# Where the extra SrO planes go, and how much height they add

**Student:** My shutter program for Sr₃Ti₂O₇ delivers SrO, TiO₂, SrO, TiO₂, SrO and then starts again. That is three strontium planes for two titanium planes. To me this is SrTiO₃ with far too much strontium. Why should it have a definite formula and a definite layer spacing?

**Lecturer:** The ratio alone does not give you that. You need to say where the excess goes. Write the film as a perovskite with cations A and B, and define the excess $d$ by

$$\frac{N_A}{N_B}=1+d,\qquad d>0 .$$

Here are the premises.

1. A is divalent, B is tetravalent and oxygen has charge $-2$. The film consists of complete, flat planes AO and BO₂ parallel to the surface, each with one formula unit per in-plane cell. All planes have the same in-plane cell.
2. Neighbouring BO₂ planes are separated by one AO plane or by two. All excess A sits in the second AO plane of such pairs, or in the AO plane that closes the film.
3. The double AO planes are equally spaced: the same number $n$ of BO₂ planes lies between one pair and the next.

$N_A$ and $N_B$ can then be read as numbers of planes, because each plane carries one cation per in-plane cell.

**Student:** In a double AO plane, which of the two is the extra one? They look the same to me.

**Lecturer:** They are the same, and the count does not need a label. Cut the stack between the two AO planes of every pair. Each piece, which I call a block, begins with AO, ends with AO and alternates in between. If it holds $n$ BO₂ planes, it holds $n+1$ AO planes. A film of $M$ complete blocks therefore has

$$N_A=M(n+1),\qquad N_B=Mn,\qquad \frac{N_A}{N_B}=1+\frac1n .$$

Compare this with the definition of $d$:

$$\boxed{\,n=\frac1d\,}$$

Your program has $N_A/N_B=3/2$, so $d=1/2$ and $n=2$. The block contains two perovskite layers, and that is the sense in which I call it a double-perovskite block.

**Student:** You have counted cations. The formula also needs oxygen, and the shutters do not count oxygen.

**Lecturer:** Premise 1 fixes it. Each AO plane brings one oxygen per cell and each BO₂ plane brings two, so a block contains

$$(n+1)+2n=3n+1$$

oxygen atoms per in-plane cell. The block is A$_{n+1}$B$_n$O$_{3n+1}$, the Ruddlesden-Popper formula. You can check it by charge. The cations contribute $2(n+1)+4n=6n+2$, and this is balanced by $3n+1$ oxygen ions of charge $-2$. For $n=2$ you get Sr₃Ti₂O₇.

## When 1/d is not a whole number

**Student:** Then let me spoil it. I set $d=2/5$. Your box says $n=5/2$. There is no block with two and a half titanium planes.

**Lecturer:** Correct, so premise 3 cannot hold for that composition. A single Ruddlesden-Popper phase requires $1/d$ to be a positive integer. For other values, drop premise 3 and let the film have $M_j$ blocks with $j$ BO₂ planes each. The same count gives

$$N_B=\sum_j jM_j,\qquad N_A=\sum_j (j+1)M_j=N_B+\sum_j M_j ,$$

and therefore

$$d=\frac{N_A-N_B}{N_B}=\frac{\sum_j M_j}{\sum_j jM_j}=\frac{1}{\langle n\rangle},$$

where $\langle n\rangle$ is the mean over blocks. What survives is $\langle n\rangle=1/d$.

**Student:** So what does my film with $d=2/5$ look like?

**Lecturer:** The composition fixes the mean and leaves the distribution open. Suppose the film uses two neighbouring block sizes, $m$ and $m+1$, with a fraction $f$ of the larger. Then

$$m(1-f)+(m+1)f=\frac1d\quad\Rightarrow\quad f=\frac1d-m .$$

With $m=2$ this gives $f=1/2$: as many blocks with two BO₂ planes as with three. If they alternate strictly, the film is even periodic, but its period contains two kinds of block. "Ordered" is therefore too weak a word for the single phase. The double planes have to be equally spaced.

## The height of a block

**Student:** Now the spacing. A perovskite layer of height $a_p$ is one AO plane and one BO₂ plane. An extra AO plane is half of that, so it adds $a_p/2$. Done?

**Lecturer:** Look at which gap you create. Here is the fourth premise.

4. Every gap between an AO plane and a BO₂ plane has height $a_p/2$, and every gap between two AO planes has height $h$.

Take the sequence AO–BO₂ and insert a second AO plane after the first. Before the insertion there was one gap, $a_p/2$. Afterwards there are two: $h$ between the AO planes, and $a_p/2$ from the new AO plane to BO₂. The stack has grown by

$$\left(h+\frac{a_p}{2}\right)-\frac{a_p}{2}=h .$$

The height added by an extra plane is thus the AO–AO gap. Nothing in the premises ties that gap to $a_p/2$, so $h$ is a separate parameter.

**Student:** Fine. Then build me the whole block.

**Lecturer:** A block has $2n+1$ planes and hence $2n$ internal gaps, each of height $a_p/2$. One AO–AO gap leads to the next block. The vertical distance from a plane to its counterpart in the next block is

$$\Lambda=2n\,\frac{a_p}{2}+h=n a_p+h .$$

This distance contains $n$ BO₂ planes, so the mean height per B layer is

$$\boxed{\,\frac{\Lambda}{n}=a_p+\frac{h}{n}=a_p+d\,h\,}$$

**Student:** And for my awkward film with mixed blocks? You just took premise 3 away from me.

**Lecturer:** The height does not need it. Add the repeat heights of all the blocks and divide by the number of B layers:

$$\frac{\sum_j M_j\,(j a_p+h)}{\sum_j jM_j}=a_p+h\,\frac{\sum_j M_j}{\sum_j jM_j}=a_p+d\,h .$$

The order of the blocks does not enter, and neither does the spread of their sizes. When $1/d$ is an integer $n>1$, equal numbers of blocks with $n-1$ and $n+1$ BO₂ planes give the same mean height as identical blocks with $n$, so a measured mean height cannot tell you whether the double planes are equally spaced. Under premises 1, 2 and 4 it tells you $d$, provided $a_p$ and $h$ are known.

**Student:** I could also divide by the number of strontium planes. I pay for those too.

**Lecturer:** You could, but it is a different quantity. There are $1+d$ A planes per B plane, so the mean height per A plane is

$$\frac{a_p+d\,h}{1+d}=a_p-\frac{d\,(a_p-h)}{1+d}.$$

For $h<a_p$ this is smaller than $a_p$, while the height per B layer is larger than $a_p$. The two averages move in opposite directions as A is added, so the denominator has to be stated.

The mean height per B layer rises linearly from $a_p$ as $d$ grows, whereas the mean height per A plane falls from the same value. Both are plotted against the excess $d$, with $a_p$ and $h$ held fixed at the assumed values 0.39 nm and 0.24 nm.

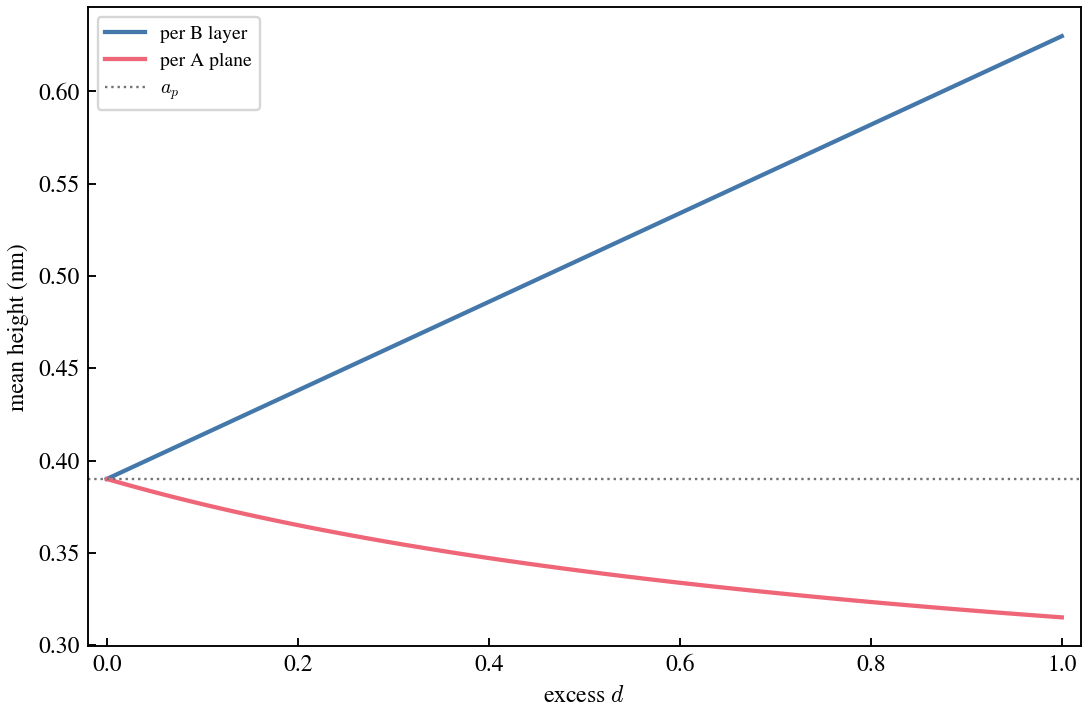

## The ends of a real stack

**Student:** I have found a hole. You say $M$ blocks have $M$ excess AO planes. But my film starts on a TiO₂-terminated substrate. The first block has no AO plane beneath it, and the last has none above it. I count $M-1$ double planes, so one $h$ is missing.

**Lecturer:** Your count is right, and so is the composition: the last excess AO plane is the one that closes the film. Let us do the height honestly. Measure from the top BO₂ plane of the substrate to the top AO plane of the film, and let the gap at the substrate also be $a_p/2$. The sum of the gaps is

$$D_M=\underbrace{\frac{a_p}{2}}_{\text{substrate gap}}+\underbrace{M n a_p}_{\text{inside the blocks}}+\underbrace{(M-1)h}_{\text{between the blocks}}
=M\Lambda+\frac{a_p}{2}-h .$$

Divide by the $Mn$ B layers and use $1/n=d$:

$$\frac{D_M}{Mn}=a_p+d\,h+\frac{d}{M}\left(\frac{a_p}{2}-h\right).$$

The last term is the effect of the two ends. It falls as $1/M$ and vanishes in the limit of many blocks.

**Student:** So the boxed height is wrong for every film I can grow?

**Lecturer:** It is the mean over the repeating part of the stack. You can get it from a finite film without any limit by comparing the heights after two successive blocks:

$$D_{M+1}-D_M=\Lambda=n a_p+h .$$

The end term is the same in both heights and cancels. Divide this increment by $n$ and you have $a_p+d\,h$.

## One block or two in the unit cell?

**Student:** My lattice-parameter table for such a phase would list a $c$ axis. Is that $\Lambda$?

**Lecturer:** It is twice $\Lambda$, and the reason is sideways. Let the in-plane cell be a square of side $a$. Within a block, put the A ions at the corners of the square and the B ions at its centre. In the Ruddlesden-Popper structure the two AO planes of a pair are stacked as in rock salt: A of one plane faces O of the other. The oxygen of an AO plane sits at the centre of the square, so the next block is displaced by $(a/2,a/2)$.

That displacement is not a lattice vector of the square net. After two blocks the total displacement is $(a,a)$, which is one. The vertical period is therefore

$$c=2\Lambda=2(n a_p+h).$$

**Student:** Then a diffraction scan along the surface normal should show peaks separated by $2\pi/c$.

**Lecturer:** Check the phases. Assume single scattering and identical blocks. For reflection $(H,K,L)$ of the cell with height $c$, the second block has the phase $2\pi(H/2+K/2+L/2)$ relative to the first. The amplitude contains the factor

$$1+e^{i\pi(H+K+L)} .$$

Along the surface normal $H=K=0$, and the factor is zero for every odd $L$. The allowed positions are $L=2m$ with integer $m$:

$$q_z=\frac{2\pi\,(2m)}{c}=\frac{2\pi m}{\Lambda}.$$

Neighbouring allowed positions are $2\pi/\Lambda$ apart. Along the normal you read the block height, since a sideways displacement adds no phase there.

## Numbers for the programmed film

**Student:** Put numbers on my program. I run the five-plane sequence 20 times.

**Lecturer:** We take a model film with the composition Sr₃Ti₂O₇, a perovskite layer height assumed to be $a_p=$ 0.39 nm and an extra-plane height assumed to be $h=$ 0.24 nm. The results belong to this model.

The program delivers 60 SrO planes and 40 TiO₂ planes, so $d=1/2$ and $n=2$. The heights follow in order:

| Quantity | Formula | Value (nm) |
|---|---|---|
| Block height | $\Lambda=2a_p+h$ | 1.02 |
| Vertical period | $c=2\Lambda$ | 2.04 |
| Mean height per TiO₂ layer | $a_p+h/2$ | 0.5100 |
| Film height, substrate TiO₂ to top SrO | $M\Lambda+a_p/2-h$ | 20.355 |
| That height per TiO₂ layer | $D_M/(2M)$ | 0.5089 |

**Student:** The third and fifth rows disagree.

**Lecturer:** By the end term, $(a_p/2-h)/(2M)=$ −0.00112 nm. It is negative because the assumed $h$ exceeds $a_p/2$. Take the increment from one block to the next instead, 1.02 nm, divide it by two TiO₂ layers, and you recover 0.5100 nm per TiO₂ layer.